# A barrier between two drawn surfaces

A crystal has two distortions, both uniform throughout it: a polar one of amplitude $P$ and a nonpolar one of amplitude $Q$. The maps show a model energy surface, not fitted to any material, with $E=0$ at the centre, $P=Q=0$. Switching takes the crystal from one black dot to the other. Only the coefficient $c$ differs between the panels. On the vertical line $P=0$ the energy is

$$E(0,Q)=\frac{c}{2}\,Q^2+\frac{d}{4}\,Q^4,\qquad d>0 .$$

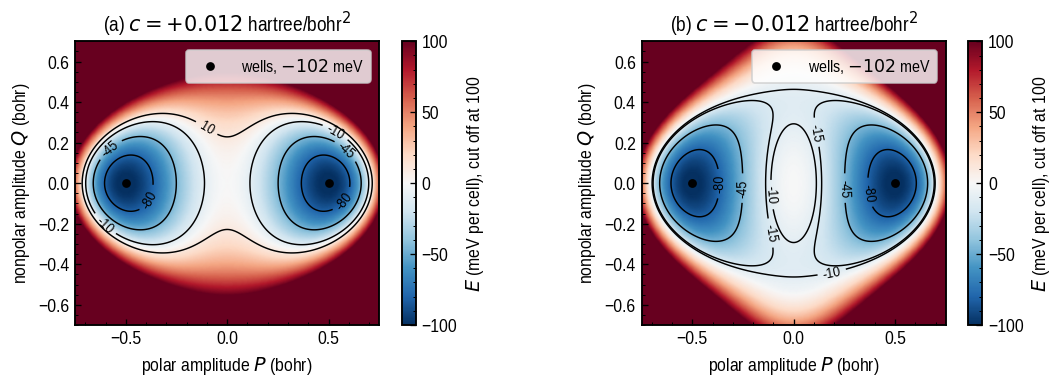

## Question

Now set $c=-0.006$ hartree/bohr², half the negative value in panel (b), and leave everything else unchanged. The wells stay where they are, at the same depth, and the lowest route between them still has its highest point on the line $P=0$. Roughly how high is the switching barrier, measured from the bottom of a well?

- **A.** 93 meV per cell
- **B.** 96 meV per cell
- **C.** 99 meV per cell
- **D.** 102 meV per cell

## Answer: C

First find the height of the pass in panel (b). Follow its two shallowest contour levels. At one, each well has its own closed loop, so a route confined below that level cannot cross. At the other, the lines leave two open corridors, one above the centre and one below, which join the wells. The pass energy therefore lies between these two labels, and their magnitudes bracket how far the pass lies below the centre.

Next, scale this lowering to the new $c$. Minimizing $E(0,Q)$ for negative $c$ gives

$$Q_s^2=\frac{|c|}{d},\qquad E(0,Q_s)=-\frac{c^2}{4d}.$$

Halving $|c|$ thus leaves a quarter of the lowering. Take a quarter of each label's magnitude and subtract it from the well depth in the legend: the results lie between 98 and 100 meV. Only C fits.

## Why the others fail

**A** makes the lowering proportional to the displacement $Q_s$, which shrinks by a factor $1/\sqrt2\approx0.71$. But the lowering goes as the fourth power of that displacement: $c^2/(4d)=dQ_s^4/4$. The factor to apply is therefore $(1/\sqrt2)^4=1/4$.

**B** halves the lowering because $c$ is halved. That overlooks the quartic term, which does not contain $c$. At the pass positions of panel (b), the quadratic term is $-c^2/(2d)$ and the quartic term $+c^2/(4d)$, with the old $c$. Halve the first and the two cancel exactly: the old pass positions are now level with the centre. Some lowering survives only because the pass moves inwards, to where the quartic cost is smaller.

**D** is the height of the centre above the wells. It is the correct barrier for panel (a), where the energy rises as you leave the centre vertically. For any negative $c$, the centre is a maximum in both directions, and a route can save energy by bending around it. A path calculation that starts with $Q=0$ and preserves the symmetry would still return D, because the force along $Q$ vanishes everywhere on the straight line between the wells.

The estimate also shows how quietly the route changes. In panel (b) the passes sit about 0.4 bohr from the centre; at half that $c$ they are still almost 0.3 bohr away, yet the barrier is only about 3% below its value for the straight route. To detect the change of route, test the sign of the curvature along $Q$ at the centre; the barrier height barely registers it.